Wafer yield and kerf fraction of a sliced ingot

Premises and notation

The ingot is a right circular cylinder of diameter D, length L and uniform density, with cross-section A = πD²/4. The coordinate x runs along its axis from one end face, x = 0, to the other, x = L. Every cut is perpendicular to the axis and removes the material within a slab of width k, the kerf. A cut may overhang an end face, in which case it removes the part of its slab that lies inside the ingot.

A full wafer is a disc of diameter D and as-sawn thickness t. The lengths t and k are positive and are the same for all wafers and cuts, no wafer breaks, and L ≥ t. An end face is called finished if it is plane, is perpendicular to the axis and can serve as a wafer face without a further cut. Both end faces are finished unless a problem states otherwise.

Since cross-section and density are constant, a fraction of the ingot's length is the same fraction of its volume and of its mass. The pitch is defined as

p = t + k.

The symbol ⌊z⌋ denotes the largest integer not exceeding z. For an integer m it obeys ⌊z + m⌋ = ⌊z⌋ + m.

Problem 1. The number of wafers

Find an upper bound on the number of full wafers, and give a layout of cuts that reaches it.

Solution. A stack of n wafers has n − 1 gaps between neighbours, and each gap contains at least one whole kerf. The two outer faces of the stack need no cut if they coincide with the finished ends. The shortest ingot that holds n wafers therefore has the length

Lₙ = nt + (n − 1)k = np − k.   (1)

The condition Lₙ ≤ L is equivalent to n ≤ (L + k)/p. Because n is an integer, it cannot exceed

N = ⌊(L + k)/(t + k)⌋.   (2)

To reach this bound, start at x = 0 and alternate wafers and cuts. For j = 1, 2, …, wafer j occupies the interval from (j − 1)p to jp − k, and cut j occupies the interval from jp − k to jp. Wafer j is full when its far face lies within the ingot, jp − k ≤ L, and this holds for j = 1, …, N. This arrangement, called the standard layout below, yields N full wafers.

The length that remains beyond the far face of wafer N is

r = L − (Np − k) = L + k − Np,   0 ≤ r < p.   (3)

The range of r follows from N ≤ (L + k)/p < N + 1. Lengthening the ingot by p − r adds one wafer to the count.

Problem 2. Unfinished end faces

Suppose that finishing an end consumes a length a of the ingot, the facing cut included, and that the length left is at least t. Find the count when both ends must be finished. Then take a = k and compare the counts for two unfinished ends and for one with N, given k ≤ t.

Solution. After facing, the ingot has two finished ends and the length L − 2a. Equation (2) applies to this shorter ingot, and substituting L + k = Np + r from (3) gives

Nₐ = ⌊(L − 2a + k)/p⌋ = N + ⌊(r − 2a)/p⌋.   (4)

For a = k the count is ⌊(L − k)/p⌋. The premise k ≤ t implies 2k ≤ p, so (r − 2k)/p lies in the interval from −1 to 1, with the upper end excluded. The count is therefore N for r ≥ 2k and N − 1 for r < 2k.

If one end is finished and the other costs one kerf, the usable length is L − k and the count is

⌊L/p⌋ = N + ⌊(r − k)/p⌋.   (5)

This equals N for r ≥ k and N − 1 for r < k. Dividing the length by the pitch thus charges one kerf to every wafer, and for an ingot with two finished ends it misses one wafer whenever r < k.

Problem 3. The material balance

For the standard layout, divide the length L into wafers, kerf loss K and a solid offcut S.

Solution. The wafers take up Nt, and the N − 1 cuts between them remove (N − 1)k. By (3) the rest of the ingot is r, and what happens to it depends on its size.

For r = 0 the far face of the last wafer is the finished end, and no further cut is made. For 0 < r ≤ k, cut N is needed to bring the last wafer to thickness t. It reaches or overhangs the end and removes the whole of r. For r > k, cut N lies inside the ingot, removes a whole kerf and leaves a disc of thickness r − k. The three cases combine into

K = (N − 1)k + min(r, k),   S = r − min(r, k).   (6)

Their sum with the wafers is

Nt + K + S = Nt + (N − 1)k + r = L,   (7)

so the balance closes. Since r < t + k, the offcut obeys 0 ≤ S < t and is too thin to be a full wafer.

Problem 4. The kerf fraction and its limit

Define the kerf fraction f = K/L and the material yield y = Nt/L. For the standard layout, bound f at finite L. Find the limits of f and y as L → ∞ at fixed t and k.

Solution. Equation (3) gives N = (L + k − r)/p. With k − p = −t, the loss in the cuts between wafers becomes

(N − 1)k = kL/p − k(t + r)/p.   (8)

Write K = kL/p + δ. Adding min(r, k) to (8) gives, in the two ranges of r,

δ = r − k(t + r)/p = −t(k − r)/p   for 0 ≤ r ≤ k,
δ = k − k(t + r)/p = −k(r − k)/p   for k ≤ r < p.   (9)

On the first range δ rises linearly from −kt/p to zero. On the second it falls linearly from zero and approaches −kt/p as r approaches p. Hence −kt/p ≤ δ ≤ 0, and division by L gives

k/p − kt/(pL) ≤ f ≤ k/p.   (10)

The upper bound is reached at r = k, where L = Np and each wafer is accompanied by one whole kerf. The lower bound is reached at r = 0, where N wafers are obtained with N − 1 cuts. As L grows, r sweeps repeatedly through its range, so f oscillates between the two bounds. Their separation falls as 1/L, and therefore

f → f∞ = k/(t + k)   as L → ∞.   (11)

Dividing (10) by f∞ gives a measure of how long the ingot must be:

0 ≤ (f∞ − f)/f∞ ≤ t/L.   (12)

A length L ≥ t/ε is thus sufficient for f to lie within a relative tolerance ε of its limit, whatever the kerf.

The same expression for N gives the material yield,

y = t/p + t(k − r)/(pL) → t/(t + k) = 1 − f∞.   (13)

The offcut fraction S/L is smaller than t/L and tends to zero, so in the limit wafers and kerf share the ingot in the ratio t : k.

Problem 5. Other layouts

Show that the limit (11) holds for any layout that yields the full count N, wherever the surplus length r is placed and however it is cut.

Solution. Let K′ be the kerf loss of such a layout. The N − 1 gaps between wafers each contain a whole kerf, so K′ ≥ (N − 1)k. The cuts cannot remove more than the material outside the wafers, so K′ ≤ L − Nt = (N − 1)k + r. Subtracting kL/p and using (8) gives

−k(t + r)/p ≤ K′ − kL/p ≤ t(r − k)/p.

Since t + r < 2p and r − k < p, it follows that

−2k/L < K′/L − k/p < t/L.   (14)

Both outer members vanish as L → ∞, and K′/L tends to k/(t + k).

Problem 6. A narrower kerf and a thinner finished wafer

(a) Find how the number of wafers per unit length of a long ingot depends on k and t. (b) For a finite ingot, find the reduction of the kerf that gains one wafer. (c) Let lapping, grinding and polishing reduce each wafer from t to a final thickness w at unchanged diameter. Find the shares of a long ingot that go to finished wafers, to thinning and to the kerf.

Solution. (a) From N/L = 1/p + (k − r)/(pL), the number per unit length tends to ν = 1/(t + k). Its logarithmic derivatives are

∂ ln ν/∂ ln k = −k/p = −f∞,   ∂ ln ν/∂ ln t = −t/p = −(1 − f∞).   (15)

The limiting kerf fraction is therefore also the relative gain in wafers per small relative reduction of the kerf. Equal absolute reductions of t and of k give the same gain, because ν depends on their sum. Changing the kerf from k to k₂ changes ν to ν₂, with

ν₂/ν − 1 = (t + k)/(t + k₂) − 1 = (k − k₂)/(t + k₂).   (16)

(b) By (1), N + 1 wafers fit with a kerf k₂ when (N + 1)t + Nk₂ ≤ L. The largest such kerf is k* = [L − (N + 1)t]/N. Inserting L = Nt + (N − 1)k + r gives

k − k* = (p − r)/N.   (17)

The missing length p − r is shared among the N gaps of the new stack. The gain is possible provided k* > 0, that is, provided L > (N + 1)t.

(c) The finished wafers contain the length Nw, and thinning removes N(t − w). With N/L → 1/p the shares of finished wafers, thinning and kerf tend to the three terms of

w/p + (t − w)/p + k/p = 1.   (18)

In a long ingot the kerf takes more material than thinning does when k > t − w.

Problem 7. Slicing 300 mm silicon wafers

A silicon ingot of diameter 300 mm and length 500 mm is sliced at t = 900 µm with a kerf k = 170 µm in the standard layout.

(a) Find the wafer count, the material balance and the kerf fraction.
(b) Repeat the count for lengths of 10, 200 and 2000 mm, and find a length sufficient for f to lie within a relative tolerance of 0.1 % of its limit.
(c) For the 500 mm ingot, find the count if both ends are unfinished, first with a = k and then with an assumed allowance a = 2 mm.
(d) For the same ingot with finished ends, find the kerf reduction that gains one wafer, and the count for a kerf of 120 µm.
(e) Divide a long ingot into its three shares for an assumed final thickness w = 775 µm.

Solution. (a) The pitch is p = 1070 µm, and (L + k)/p = 467.45. Equation (2) gives

N = 467 full wafers.

By (3) the remainder is r = 480 µm. This exceeds k, so the last cut lies inside the ingot and K = Nk. The balance (7) consists of 420.30 mm of wafers, 79.39 mm of kerf and an offcut of 0.31 mm. The material yield is y = 84.06 %, and the kerf fraction and its limit are

f = 15.878 %,   f∞ = 15.888 %.

Their difference, 0.0099 percentage points, is within the bound kt/(pL) = 0.029 percentage points set by (10). With A = 707 cm², each cut removes 12.0 cm³ of silicon, and all cuts together remove 5612 cm³.

(b) Equations (2), (3) and (6) give the following values.

L = 10 mm:   N = 9,   r = 540 µm,   f = 15.300 %
L = 200 mm:   N = 187,   r = 80 µm,   f = 15.850 %
L = 2000 mm:   N = 1869,   r = 340 µm,   f = 15.886 %

Each fraction lies between the bounds (10). For the 200 mm ingot r < k, so the last cut overhangs the end, and ⌊L/p⌋ = 186 falls one short of the count, as (5) requires. By (12), a length of t/ε = 900 mm is sufficient for the stated tolerance.

How does the kerf fraction approach its limit as the ingot grows? The plot shows f against L at t = 900 µm and k = 170 µm for ingots only a few wafers long, where the oscillation between the bounds (10) is large. In each pitch f rises steeply from the lower bound to f∞ = 15.9 % while the last cut overhangs the end (r < k), then falls back as the offcut grows, and the teeth shrink because the gap between the bounds closes as 1/L.

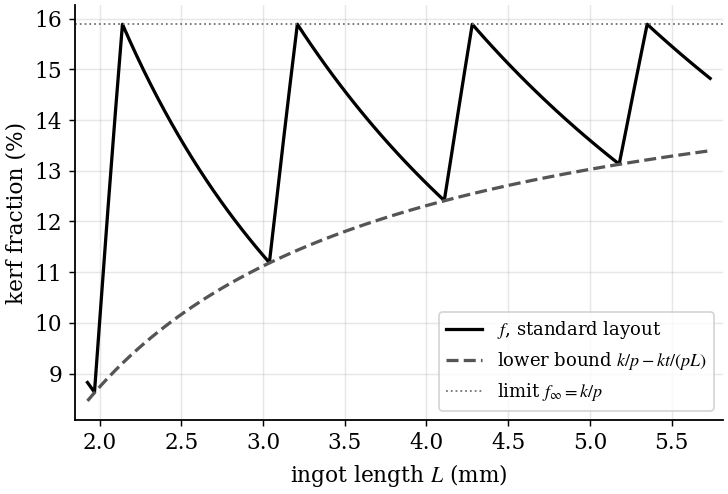

(c) The remainder found in (a) exceeds 2k, so two facing cuts of one kerf each leave the count at 467. With the assumed allowance, (4) gives 463 wafers, a loss of 4.

(d) By (17), narrowing the kerf by 1.26 µm gains one wafer. A kerf of 120 µm gives 490 wafers, which is 23 more than before. For a long ingot the gain (16) is 4.90 %, and the kerf fraction falls to 11.8 %.

(e) With the original kerf and the assumed final thickness, (18) assigns 72.4 % of a long ingot to finished wafers and 11.7 % to thinning. The kerf exceeds the thickness t − w = 125 µm removed in thinning and is the larger of the two losses. Slicing at 900 µm with a kerf of 170 µm thus yields 934.6 wafers per metre of a long ingot, and the cuts consume the fraction k/(t + k) = 15.9 % of the silicon.